Inferring sticking, ion removal and hole transmission from chlorine removal data

A steady chlorine balance turns three removal readings into three parameters: the sticking probability on bare silicon, the chlorine removed per ion at full chlorine coverage, and the transmission of the hole.

THE PROBLEM

Cl atoms and Ar⁺ ions strike silicon in an open area and at the floor of a straight, oxide-masked hole. All fluxes are per unit area and time. The Cl flux at the hole mouth and on the open area is Jn = 2 × 10¹⁶ cm⁻² s⁻¹. The Ar⁺ flux Ji is set to a low or a high value at the same ion energy. R is the flux of chlorine removed from the silicon surface. The readings below were made for this exercise and rounded to three figures.

No.  Place  Ji (cm⁻² s⁻¹)  R (cm⁻² s⁻¹)
1    open   10¹⁵   2.36 × 10¹⁵
2    open   8 × 10¹⁵   7.54 × 10¹⁵
3    hole   8 × 10¹⁵   4.39 × 10¹⁵
4    hole   10¹⁵   2.20 × 10¹⁵

Each R has an independent relative standard error δ = 2 %. Jn and Ji are taken as free of error, and both hole readings belong to the same depth. Find S, b and K, defined below, from readings 1 to 3. Reading 4 is held back as a check.

THE MODEL

Premises:
• A fraction x of the floor is bare. A Cl atom sticks with probability S on bare sites and is otherwise re-emitted diffusely, so the mean sticking probability is s = Sx.
• The walls take up no net chlorine and scatter Cl diffusely. An atom entering the mouth reaches the floor with probability K; an atom leaving the floor escapes with the same probability K.
• Every ion reaches the floor directly and removes b(1 − x) chlorine atoms on average. Removed chlorine does not return, and there is no other loss.

The Cl flux Jb on the floor is made of arrivals from the mouth and of returning atoms:

Jb = K Jn + (1 − K)(1 − s) Jb
Jb = Jn/(1 + g s), with g = 1/K − 1

Let r = b Ji/Jn and y = R/Jn. In the steady state uptake equals removal:

y = Sx/(1 + gSx) = r(1 − x)

Clearing the fraction gives

r S g x² + (S + r − r S g) x − r = 0

The left side is −r at x = 0 and S at x = 1. For g ≥ 0 there is therefore one root between 0 and 1.

SOLVING FOR THE PARAMETERS

Write u = 1/y and a = Jn/Ji, with the reading number as index. The balance becomes

u = g + 1/(Sx), with x = 1 − a/(b u)

The open area has K = 1 and g = 0, which reduces this to u = 1/S + a/b. With Δ = a₁ − a₂, readings 1 and 2 give

b = Δ/(u₁ − u₂) = 3.01
S = Δ/(a₁u₂ − a₂u₁) = 0.549

Reading 3 has a₃ = a₂, so

x₃ = 1 − a₂/(b u₃) = 0.817
g = u₃ − 1/(S x₃) = 2.33
K = 1/(1 + g) = 0.300

Check: with these parameters the quadratic predicts R₄ = 2.20 × 10¹⁵ cm⁻² s⁻¹. This differs from the held-back reading by less than that reading's standard error.

HOW THE ERRORS CARRY THROUGH

Let εᵢ be the small relative error of Rᵢ. Then duᵢ = −uᵢεᵢ, and to first order

db/b = b(u₁ε₁ − u₂ε₂)/Δ
dS/S = S(a₁u₂ε₂ − a₂u₁ε₁)/Δ

ε₁ and ε₂ enter the two lines with opposite signs, so the errors of b and S are negatively correlated. For g they must be followed back to the readings. With w = 1/(S x₃) and p = (1 − x₃)/x₃,

dg = −(u₃ + wp)ε₃ + w(dS/S + p db/b) = c₁ε₁ + c₂ε₂ + c₃ε₃

c₁ = w u₁(p b − a₂S)/Δ = −0.757
c₂ = w u₂(a₁S − p b)/Δ = 3.48
c₃ = −(u₃ + wp) = −5.05

Independent errors add in squares, and dK = −K² dg:

σ(b) = b²δ √(u₁² + u₂²)/Δ
σ(S) = S²δ √(a₁²u₂² + a₂²u₁²)/Δ
σ(K) = K²δ √(c₁² + c₂² + c₃²)

Result, with one standard error:

b = 3.01 ± 0.09 chlorine atoms per ion at full coverage (x = 0)
S = 0.549 ± 0.020
K = 0.300 ± 0.011

A calibration error ε shared by all R behaves differently. Setting ε₁ = ε₂ = ε₃ = ε gives db/b = dS/S = ε and dg/g = −ε.

WHAT THE PARAMETERS SAY

As r → ∞ at fixed Jn, S and g, the uptake stays bounded, so r(1 − x) stays bounded and x → 1. The normalized removal then tends to

y → S/(1 + S g)

This is 0.241 in the hole and S in the open area. Since Sx/(1 + gSx) increases with x, these limits are upper bounds. At the inferred central values, raising the ion flux beyond its high setting can increase removal by at most 9.8 % in the hole and 46 % in the open area. The hole floor is closer to its neutral-supply limit.

The two removal curves nearly coincide at low ion flux and then separate, the hole levelling off near its limit while the open area is still rising. They show the model's R against Ji at fixed Jn = 2 × 10¹⁶ cm⁻² s⁻¹, with the inferred central values S = 0.549, b = 3.01 and, for the hole, K = 0.300. Readings 1 to 3 lie on the curves because they fixed the parameters; reading 4 is the independent check.

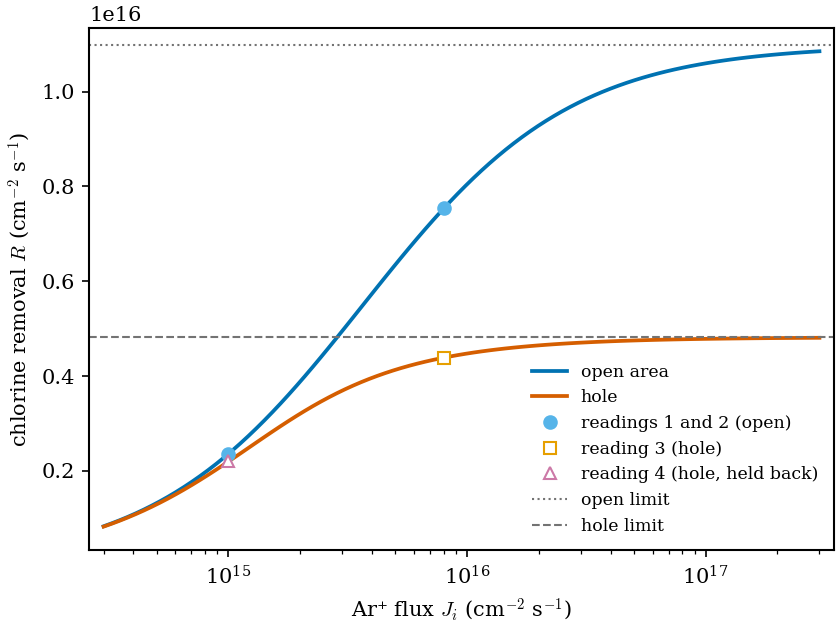

